\section*{Reduced element of $C^k$ between $j$-coupled one-electron states}

\subsection*{Premises and conventions}

I consider one electron whose wave function is a radial function times a two-component spinor on the unit sphere, and I write $[x]=2x+1$. Spherical harmonics and Clebsch--Gordan coefficients carry the Condon--Shortley phases, with no extra factor $i^l$. I couple the orbital angular momentum first and the spin second, $(l\,\tfrac12)j$, so that the angular states are
\begin{equation}
\Omega_{ljm}(\mathbf n)=\sum_{\sigma=\pm1/2}\langle l,m-\sigma;\tfrac12,\sigma|jm\rangle\,Y_{l,m-\sigma}(\mathbf n)\,\chi_\sigma ,
\label{eq:spinor}
\end{equation}
where $\mathbf n$ is a unit vector and the $\chi_\sigma$ are orthonormal eigenspinors of $s_z$. The coefficients for $j=l+\tfrac12$ and, if $l\ge1$, for $j=l-\tfrac12$ are
\begin{equation}
\begin{aligned}
\langle l,m\mp\tfrac12;\tfrac12,\pm\tfrac12|l+\tfrac12,m\rangle&=\sqrt{\frac{l\pm m+\frac12}{[l]}},\\
\langle l,m\mp\tfrac12;\tfrac12,\pm\tfrac12|l-\tfrac12,m\rangle&=\mp\sqrt{\frac{l\mp m+\frac12}{[l]}} .
\end{aligned}
\label{eq:cg}
\end{equation}

The operator is multiplication of both spin components by
\begin{equation}
C^k_q(\mathbf n)=\sqrt{\frac{4\pi}{[k]}}\;Y_{kq}(\mathbf n),\qquad k=0,1,2,\dots
\label{eq:C}
\end{equation}
It is an irreducible tensor of rank $k$, so the Wigner--Eckart theorem applies. I fix the phase and normalisation of the reduced element by
\begin{equation}
\begin{aligned}
\langle ljm|C^k_q|l'j'm'\rangle&=w_{mqm'}\,\langle lj\|C^k\|l'j'\rangle,\\
w_{mqm'}&=(-1)^{j-m}\begin{pmatrix}j&k&j'\\-m&q&m'\end{pmatrix},
\end{aligned}
\label{eq:WE}
\end{equation}
with the $3j$ symbol defined by
\begin{equation}
\langle j_1m_1;j_2m_2|jm\rangle=(-1)^{j_1-j_2+m}\sqrt{[j]}\begin{pmatrix}j_1&j_2&j\\m_1&m_2&-m\end{pmatrix}.
\label{eq:3j}
\end{equation}
I use two standard symmetries of this symbol. Exchanging two columns multiplies it by $(-1)^{j_1+j_2+j}$, and reversing the signs of the lower row multiplies it by the same factor.

Until the result is reached I suppose that $j$, $k$, $j'$ satisfy the triangle condition. If they do not, all the elements in \eqref{eq:WE} vanish and I define the reduced element to be zero.

\subsection*{Step 1: the reduced element as a single integral}

I first express $w$ as a Clebsch--Gordan coefficient. Applying \eqref{eq:3j} to $\langle j'm';kq|jm\rangle$ and exchanging the first and third columns produces the phase $(-1)^{j'-k+m}(-1)^{j+k+j'}=(-1)^{j+m+2j'}$. Both $2m$ and $2j'$ are odd, so their sum is even and this phase equals $(-1)^{j-m}$. Hence
\begin{equation}
w_{mqm'}=\frac{\langle j'm';kq|jm\rangle}{\sqrt{[j]}},\qquad \sum_{m,q,m'}w_{mqm'}^2=1 .
\label{eq:w}
\end{equation}
The second equality holds because the squared coefficients sum to one for each of the $[j]$ values of $m$.

I multiply \eqref{eq:WE} by $w_{mqm'}$ and sum over all three projections. By \eqref{eq:w} the right side becomes the reduced element. Writing the matrix element on the left as an integral over the sphere, I obtain
\begin{equation}
\langle lj\|C^k\|l'j'\rangle=\int F(\mathbf n)\,d^2n,\qquad
F=\sum_{m,q,m'}w_{mqm'}\,\Omega_{ljm}^\dagger\,C^k_q\,\Omega_{l'j'm'} .
\label{eq:F}
\end{equation}

\subsection*{Step 2: the integrand is constant}

Let $R$ be an element of SU(2), acting on $\mathbf n$ through the rotation it represents. Let $D^j$ be its unitary matrix for angular momentum $j$, and let $u=D^{1/2}$ be its action on the spin. The spinors and the tensor components transform as
\begin{equation}
\begin{aligned}
u\,\Omega_{ljm}(R^{-1}\mathbf n)&=\sum_\mu\Omega_{lj\mu}(\mathbf n)\,D^j_{\mu m},\\
C^k_q(R^{-1}\mathbf n)&=\sum_p C^k_p(\mathbf n)\,D^k_{pq}.
\end{aligned}
\label{eq:rot}
\end{equation}
Using \eqref{eq:w}, I collect the sums over $q$ and $m'$ into a new spinor:
\begin{equation}
F=\frac{1}{\sqrt{[j]}}\sum_m\Omega_{ljm}^\dagger\Phi_m,\qquad
\Phi_m=\sum_{q,m'}\langle j'm';kq|jm\rangle\,C^k_q\,\Omega_{l'j'm'} .
\label{eq:Phi}
\end{equation}
Rotating a coupled state is the same as rotating its two factors, which in components reads
\begin{equation}
\sum_{q,m'}\langle j'm';kq|jm\rangle\,D^{j'}_{\mu'm'}D^k_{pq}
=\sum_\nu\langle j'\mu';kp|j\nu\rangle\,D^j_{\nu m}.
\label{eq:inter}
\end{equation}
Equations \eqref{eq:rot} and \eqref{eq:inter} give $u\,\Phi_m(R^{-1}\mathbf n)=\sum_\nu\Phi_\nu(\mathbf n)D^j_{\nu m}$, so $\Phi_m$ transforms with the same matrix as $\Omega_{ljm}$. I insert $u^\dagger u=1$ between the two spinors in \eqref{eq:Phi} and use the unitarity of $D^j$:
\begin{equation}
F(R^{-1}\mathbf n)=\frac{1}{\sqrt{[j]}}\sum_{\mu,\nu}\Omega_{lj\mu}^\dagger(\mathbf n)\,\Phi_\nu(\mathbf n)\sum_m D^{j*}_{\mu m}D^j_{\nu m}=F(\mathbf n).
\label{eq:inv}
\end{equation}
Any direction can be rotated into any other, so $F$ is constant on the sphere. I may therefore evaluate it at the pole $\mathbf n=\hat{\mathbf z}$:
\begin{equation}
\langle lj\|C^k\|l'j'\rangle=4\pi F(\hat{\mathbf z}).
\label{eq:pole}
\end{equation}

\subsection*{Step 3: the spinors at the pole}

At the pole $Y_{l\mu}(\hat{\mathbf z})=\delta_{\mu0}\sqrt{[l]/4\pi}$, and so $C^k_q(\hat{\mathbf z})=\delta_{q0}$. In \eqref{eq:spinor} a nonzero term requires $\sigma=m$. The spinor thus vanishes there for $|m|>\tfrac12$, while for $m=\pm\tfrac12$
\begin{equation}
\Omega_{ljm}(\hat{\mathbf z})=\sqrt{\frac{[l]}{4\pi}}\;\langle l0;\tfrac12 m|jm\rangle\,\chi_m .
\label{eq:polespinor}
\end{equation}
For $j=l+\tfrac12$, equation \eqref{eq:cg} gives the coefficient $\sqrt{(l+1)/[l]}$ for both signs of $m$. For $j=l-\tfrac12$ it gives $\mp\sqrt{l/[l]}$ at $m=\pm\tfrac12$. In each case the numerator under the root equals $j+\tfrac12=[j]/2$, and the denominator cancels the $[l]$ in \eqref{eq:polespinor}. I am left with
\begin{equation}
\begin{aligned}
\Omega_{lj,-1/2}(\hat{\mathbf z})&=\sqrt{\frac{[j]}{8\pi}}\;\chi_{-1/2},\\
\Omega_{lj,+1/2}(\hat{\mathbf z})&=\eta\sqrt{\frac{[j]}{8\pi}}\;\chi_{+1/2},\qquad \eta=(-1)^{l+1/2-j}.
\end{aligned}
\label{eq:eta}
\end{equation}
The magnitude of $l$ has dropped out at this point, and what remains of $l$ is the sign $\eta$.

\subsection*{Step 4: adding the two terms}

At the pole the sum \eqref{eq:F} is restricted to $q=0$ and $m=m'=\pm\tfrac12$. With $\eta'=(-1)^{l'+1/2-j'}$, equations \eqref{eq:pole} and \eqref{eq:eta} give
\begin{equation}
\begin{aligned}
\langle lj\|C^k\|l'j'\rangle=\frac{\sqrt{[j][j']}}{2}\Bigg[&(-1)^{j+1/2}\begin{pmatrix}j&k&j'\\ \frac12&0&-\frac12\end{pmatrix}\\
&+\eta\eta'(-1)^{j-1/2}\begin{pmatrix}j&k&j'\\-\frac12&0&\frac12\end{pmatrix}\Bigg].
\end{aligned}
\label{eq:two}
\end{equation}
I reverse the lower row of the second symbol, which makes it equal to the first at the cost of $(-1)^{j+k+j'}$. The total exponent of $-1$ in the second term is then
\begin{equation}
(l+l'+1-j-j')+(j-\tfrac12)+(j+k+j')=(j+\tfrac12)+(l+k+l').
\label{eq:phase}
\end{equation}
The second term is therefore $(-1)^{l+k+l'}$ times the first. The two add when $l+k+l'$ is even and cancel when it is odd.

Finally I exchange the last two columns of the first symbol and reverse its lower row. Each operation contributes $(-1)^{j+k+j'}$, and since $j+k+j'$ is an integer their product is one. The result is
\begin{equation}
\boxed{\;\langle lj\|C^k\|l'j'\rangle=(-1)^{j+1/2}\sqrt{[j][j']}\begin{pmatrix}j&j'&k\\-\frac12&\frac12&0\end{pmatrix}\Pi_{lkl'}\;}
\label{eq:result}
\end{equation}
with the parity factor
\begin{equation}
\Pi_{lkl'}=\frac{1+(-1)^{l+k+l'}}{2}.
\label{eq:Pi}
\end{equation}
The $3j$ symbol vanishes when the triangle condition fails, so \eqref{eq:result} covers that case too. It holds for every integer $k\ge0$ and all $j=l\pm\tfrac12$, $j'=l'\pm\tfrac12$ with $j,j'\ge\tfrac12$, for the states \eqref{eq:spinor} and the convention \eqref{eq:WE}.

\subsection*{Consequences}

\emph{Dependence on $l$.} The orbital quantum numbers enter \eqref{eq:result} through $\Pi_{lkl'}$ alone. At fixed $j$ the two values $l=j\pm\tfrac12$ have opposite parity, and the same is true of $l'$. For given $j$, $j'$ and $k$, two of the four pairs $(l,l')$ therefore have $\Pi_{lkl'}=1$, and these two share one reduced element.

\emph{Exchange of the states.} Interchanging $j$ and $j'$ in the $3j$ symbol of \eqref{eq:result} amounts to a column exchange followed by a reversal of the lower row, which leaves its value unchanged. The prefactor then gives
\begin{equation}
\langle l'j'\|C^k\|lj\rangle=(-1)^{j'-j}\,\langle lj\|C^k\|l'j'\rangle .
\label{eq:swap}
\end{equation}

\emph{Sum rule.} For each $j'$, one of the two values of $l'$ passes the parity test. I square \eqref{eq:result} with the symbol in the form of the first term of \eqref{eq:two}, convert it by \eqref{eq:3j}, and use the completeness of the coupled states:
\begin{equation}
\sum_{l',j'}\big|\langle lj\|C^k\|l'j'\rangle\big|^2=[j]\sum_{j'}\langle j\tfrac12;k0|j'\tfrac12\rangle^2=[j].
\label{eq:sum}
\end{equation}

\emph{A $6j$ identity.} Racah's formula for an operator acting on the first member of a coupled pair applies, because $C^k$ does not act on the spin. It reads
\begin{equation}
\langle lj\|C^k\|l'j'\rangle=(-1)^{l+1/2+j'+k}\sqrt{[j][j']}\begin{Bmatrix}l&j&\frac12\\ j'&l'&k\end{Bmatrix}\langle l\|C^k\|l'\rangle ,
\label{eq:racah}
\end{equation}
where Gaunt's integral of three spherical harmonics supplies
\begin{equation}
\langle l\|C^k\|l'\rangle=(-1)^l\sqrt{[l][l']}\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}.
\label{eq:gaunt}
\end{equation}
I equate \eqref{eq:racah} to \eqref{eq:result}. The phases combine to $(-1)^{j-j'-k}=-(-1)^{j+j'+k}$, and I absorb the factor $(-1)^{j+j'+k}$ by reversing a lower row:
\begin{equation}
\sqrt{[l][l']}\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}\begin{Bmatrix}l&j&\frac12\\ j'&l'&k\end{Bmatrix}
=-\begin{pmatrix}j&j'&k\\ \frac12&-\frac12&0\end{pmatrix}\Pi_{lkl'} .
\label{eq:sixj}
\end{equation}

\emph{Rank one.} The standard closed forms of the $3j$ symbols with $k=1$ are
\begin{equation}
\begin{aligned}
\begin{pmatrix}j&j&1\\m&-m&0\end{pmatrix}&=\frac{(-1)^{j-m}\,m}{\sqrt{j(j+1)(2j+1)}},\\
\begin{pmatrix}j&j-1&1\\m&-m&0\end{pmatrix}&=(-1)^{j-m}\sqrt{\frac{j^2-m^2}{j(2j-1)(2j+1)}} .
\end{aligned}
\label{eq:closed}
\end{equation}
At $m=-\tfrac12$ their phase cancels the one in \eqref{eq:result}. For $l+l'$ odd, and with $j\ge\tfrac32$ in the second formula, I find
\begin{equation}
\langle lj\|C^1\|l'j\rangle=-\sqrt{\frac{2j+1}{4j(j+1)}},\qquad
\langle lj\|C^1\|l',j-1\rangle=\sqrt{\frac{4j^2-1}{4j}} .
\label{eq:dip}
\end{equation}

\subsection*{Illustration: angular factors of the Cs D1 and D2 lines}

I model caesium as one electron in a central field, without nuclear spin. By D1 I mean the transition $6s_{1/2}\to6p_{1/2}$ and by D2 the transition $6s_{1/2}\to6p_{3/2}$. The electric dipole operator is $d_q=-e\,r\,C^1_q$, with $e$ the elementary charge. Its reduced element factorises as
\begin{equation}
\langle 6p_j\|d\|6s_{1/2}\rangle=-e\,\mathcal R_j\,A_j,\qquad A_j=\langle 1j\|C^1\|0\tfrac12\rangle ,
\label{eq:d}
\end{equation}
where $\mathcal R_j$ is the matrix element of $r$ between the two normalised radial functions, which I take to be real.

Here $l+k+l'=2$, so the parity factor is one. The $3j$ symbol in \eqref{eq:result} is 0.408 for D1 and 0.408 for D2, and the prefactors are $-2$ and $+\sqrt8$. In agreement with \eqref{eq:dip}, the angular factors are
\begin{equation}
A_{1/2}=-\sqrt{\tfrac23}=-0.8165,\qquad A_{3/2}=+\sqrt{\tfrac43}=1.155.
\label{eq:A}
\end{equation}

I check both signs and magnitudes on the component $m=m'=\tfrac12$, $q=0$. Since $C^1_0\,\Omega_{0,1/2,1/2}=Y_{10}\,\chi_{1/2}/\sqrt3$, the matrix element is $\langle 10;\tfrac12\tfrac12|j\tfrac12\rangle/\sqrt3$. By \eqref{eq:cg} this is −0.3333 for D1 and 0.4714 for D2. The corresponding weights $w_{1/2,0,1/2}$ are 0.4082 and 0.4082. Dividing by them, as \eqref{eq:WE} prescribes, returns −0.8165 and 1.155.

The squares of the angular factors are 0.667 and 1.33. By \eqref{eq:swap} they do not depend on which state stands on the left, and their sum is $[\tfrac12]=2$, as \eqref{eq:sum} requires for the $s_{1/2}$ state. With the line strength defined as $S_j=|\langle 6p_j\|d\|6s_{1/2}\rangle|^2$, I obtain
\begin{equation}
\frac{S_{\mathrm{D2}}}{S_{\mathrm{D1}}}=\frac{A_{3/2}^2}{A_{1/2}^2}\left(\frac{\mathcal R_{3/2}}{\mathcal R_{1/2}}\right)^2=2\left(\frac{\mathcal R_{3/2}}{\mathcal R_{1/2}}\right)^2 .
\label{eq:ratio}
\end{equation}
For an assumed radial ratio $\mathcal R_{3/2}/\mathcal R_{1/2}=1$, the model's line strengths stand in the ratio 2, so that D1 carries a fraction 0.333 of the doublet's strength and D2 a fraction 0.667.

The share of the sum rule \eqref{eq:sum} carried by $j'=j$ falls quickly as $j$ grows, while the shares of $j'=j+1$ and $j'=j-1$ approach $\tfrac12$ from above and from below. I plot the squared reduced elements divided by $[j]$ for $k=1$ and $l+l'$ odd, using \eqref{eq:dip} and \eqref{eq:swap}; only half-integer $j$ is physical, and the three curves add to one. At $j=\tfrac12$ only two channels remain, and their shares $A_{1/2}^2/2=0.333$ and $A_{3/2}^2/2=0.667$ are those of the D1 and D2 lines.

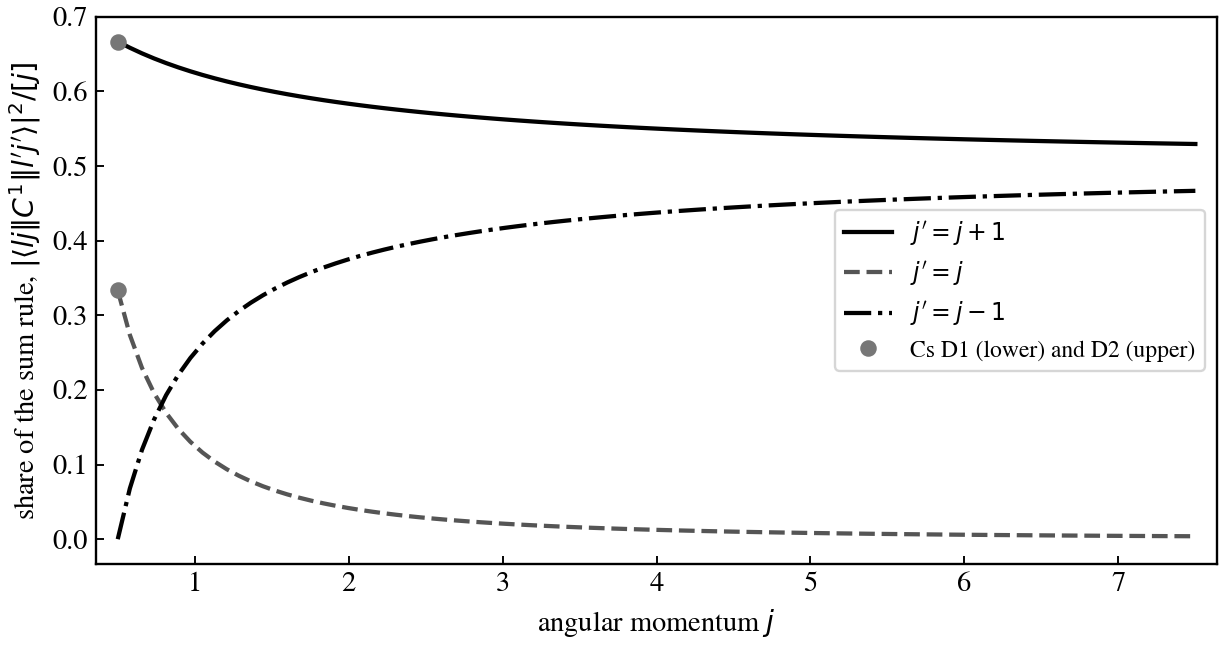

